# Tensile stress from grain growth in a columnar film

**The result under comment.** A film on a substrate consists of square columnar grains of side $d_0$, which grow to side $d$. Each grain boundary has excess volume $b$ per unit area, so $b$ is a length. The growth adds the in-plane stress

$$\Delta\sigma = M\,b\left(\frac{1}{d_0}-\frac{1}{d}\right),$$

with tension counted positive and $M$ the biaxial modulus of the film. The comments below supply the premises and the steps.

**Beside "columnar": the premises.**

1. The boundaries are vertical walls through the full film thickness $h$, in two perpendicular sets normal to the in-plane axes $x$ and $y$.
2. The excess volume of a wall appears as an opening $b$ normal to it. The value of $b$ is the same before and after growth and does not depend on stress.
3. The film keeps its atoms, and none move between its interior and its top surface. There is no plastic flow, creep, cracking or sliding on the substrate.
4. The substrate is rigid. The two states are compared at the same temperature, so the substrate holds the film at the same length $L$ in both.
5. The top surface is free, the film is linearly elastic, and the region considered is far from the film edges.

Premise 4 removes thermal expansion from the comparison: whatever mismatch strain arises during heating is undone when the starting temperature is restored.

**Beside "excess volume": why the strain contains $b/d$.** A grain has four walls of area $dh$, each shared with one neighbour. The wall area per unit volume is therefore

$$\frac{\tfrac12\cdot 4dh}{d^2h}=\frac{2}{d},$$

and the excess volume fraction is $2b/d$ to first order in $b/d$. Half of it comes from walls normal to $x$ and half from walls normal to $y$. Each in-plane direction thus receives a linear strain $b/d$.

Dividing the volume fraction by three would give $2b/(3d)$ instead. That step presumes equal expansion in all three directions, whereas here no wall lies parallel to the film, and so no opening points along the film normal.

**Beside "growth": the length the film would like to have.** Imagine the film released from its substrate and free of stress. Along $x$ it has a natural length $\Lambda$ and contains $n$ walls. Let $\ell$ be the length that the same atoms would occupy as stress-free crystal without walls, at the same film thickness. Then

$$\Lambda=\ell+nb .$$

The grain side is the wall spacing, $d=\Lambda/n$. Substituting $n=\Lambda/d$ gives

$$\Lambda=\ell+\Lambda\frac{b}{d}\quad\Rightarrow\quad \Lambda(d)=\frac{\ell}{1-b/d}.$$

By premise 3, $\ell$ does not change during growth. Since $1-b/d$ rises with $d$, the natural length falls: the film would shrink if it were free.

**Beside "held by its substrate": from shrinkage to elastic strain.** The elastic strain is measured from the natural length, $e=L/\Lambda-1$. Let the film start with strain $e_0$, so that $L=(1+e_0)\Lambda(d_0)$. The strain added by growth is

$$\Delta e=\frac{L}{\Lambda(d)}-\frac{L}{\Lambda(d_0)}=(1+e_0)\left[\frac{\Lambda(d_0)}{\Lambda(d)}-1\right].$$

Inserting the natural lengths gives

$$\frac{\Lambda(d_0)}{\Lambda(d)}-1=\frac{1-b/d}{1-b/d_0}-1=\frac{b\,(1/d_0-1/d)}{1-b/d_0}.$$

To first order in the small quantities $b/d_0$, $b/d$ and $e_0$, with their products dropped,

$$\Delta e=b\left(\frac{1}{d_0}-\frac{1}{d}\right).$$

The sign is positive for $d>d_0$. The natural length has decreased while the actual length has not, so the crystal is stretched. The same argument holds along $y$, and the added strain is equal in both in-plane directions.

**Beside "$M$": why it is not Young's modulus.** The film is stretched along $x$ and $y$ together, while its free surface requires zero stress along the normal. For an isotropic film with Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law with equal in-plane stresses $\sigma$ reads

$$e=\frac{\sigma-\nu\sigma}{E}\quad\Rightarrow\quad M=\frac{\sigma}{e}=\frac{E}{1-\nu}.$$

For a textured film of a cubic crystal, $M$ follows from the stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$. Take all grains with a (111) plane parallel to the film, and let $\mathbf n=(1,1,1)/\sqrt3$ be the film normal in crystal axes. With in-plane strain $e$ and normal strain $e_z$, the strain tensor is

$$\varepsilon_{ij}=e\,(\delta_{ij}-n_in_j)+e_z\,n_in_j .$$

Since $n_in_j=1/3$ for every pair of indexes, each diagonal element is $(2e+e_z)/3$ and each off-diagonal element is $(e_z-e)/3$. Cubic elasticity then gives two distinct stress components:

$$p=\sigma_{11}=\frac{(C_{11}+2C_{12})(2e+e_z)}{3},\qquad s=\sigma_{12}=\frac{2C_{44}(e_z-e)}{3}.$$

The whole stress tensor is $\sigma_{ij}=(p-s)\,\delta_{ij}+3s\,n_in_j$. Its component along the normal is $p+2s$, and its in-plane value is $p-s$. The free surface sets $p+2s=0$. With $Q=C_{11}+2C_{12}$ this means

$$Q(2e+e_z)+4C_{44}(e_z-e)=0\quad\Rightarrow\quad e-e_z=\frac{3Q}{Q+4C_{44}}\,e .$$

The in-plane stress is $p-s=-3s=2C_{44}(e-e_z)$, hence

$$M_{111}=\frac{6C_{44}\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

**Beside the texture: why neighbouring grains agree.** The stress tensor contains no direction except $\mathbf n$. Turning a grain about the film normal therefore leaves its response to equal in-plane strains unchanged. Grains that differ by such rotations carry the same stress at the same strain, and the forces on the two sides of each wall balance. One modulus serves the whole film.

For grains with (001) parallel to the film, the free surface gives $C_{11}e_z+2C_{12}e=0$. The in-plane stress $(C_{11}+C_{12})e+C_{12}e_z$ then yields

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

**Beside the final formula: multiplication and a check by increments.** Linear elasticity gives $\Delta\sigma=M\,\Delta e$, which is the stated result. The film thickness has cancelled. The same result follows from small steps of growth. Let $u$ be the current grain side. An increase $\mathrm du$ lowers $b/u$ by $b\,\mathrm du/u^2$, so

$$\Delta\sigma=M b\int_{d_0}^{d}\frac{\mathrm du}{u^2}=M b\left(\frac1{d_0}-\frac1d\right).$$

For unlimited growth the stress tends to $Mb/d_0$. The first doubling of the grain side supplies half of this limit, because $1/d_0-1/(2d_0)=1/(2d_0)$.

**Numerical illustration: a silver film.** Annealing takes the grains of a model Ag film from 40 nm to 400 nm. The film is assumed to have (111) texture, and its boundaries an assumed excess volume per unit area of $b=$ 0.02 nm. Both states are compared at room temperature. The compiled room-temperature stiffnesses listed by Blaschke are $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa.

On a line of 4000 nm there are 100 walls before growth and 10 after it. The loss of 90 walls would shorten a free film by 1.80 nm. The substrate prevents this, and the numbers follow:

| Quantity | Value |
|---|---|
| Added elastic strain $\Delta e$ | 0.0450 % |
| Biaxial modulus $M_{111}$ | 174 GPa |
| Added tension $\Delta\sigma$ | 78.2 MPa |
| Limit $M_{111}b/d_0$ for unlimited growth | 86.9 MPa |

Growth to 400 nm thus supplies 90 % of the limiting stress. Keeping the denominator $1-b/d_0$ in the strain would raise the result by 0.0500 %.

With the same $b$ and grain sides but (001) texture, the modulus is 76.1 GPa and the added tension 34.3 MPa. Within the model, the (111) film therefore gains the larger stress, by a factor of 2.28. These stresses rest on the assumed $b$, to which they are proportional.

The added tension rises steeply at first and then levels off towards the limit $Mb/d_0$ of each texture, with half of that limit reached at $d=2d_0$. The curves show $\Delta\sigma$ against the final grain side $d$ for the two silver textures, with $d_0=$ 40 nm and $b=$ 0.02 nm held fixed.

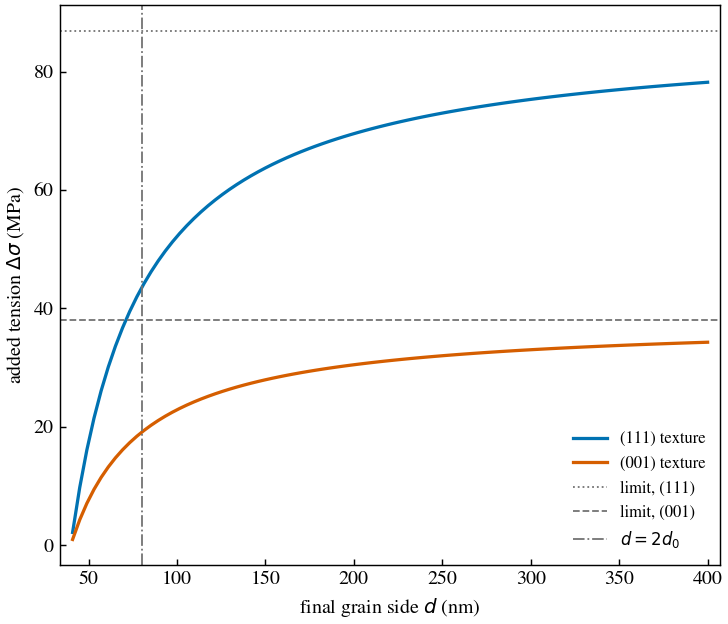

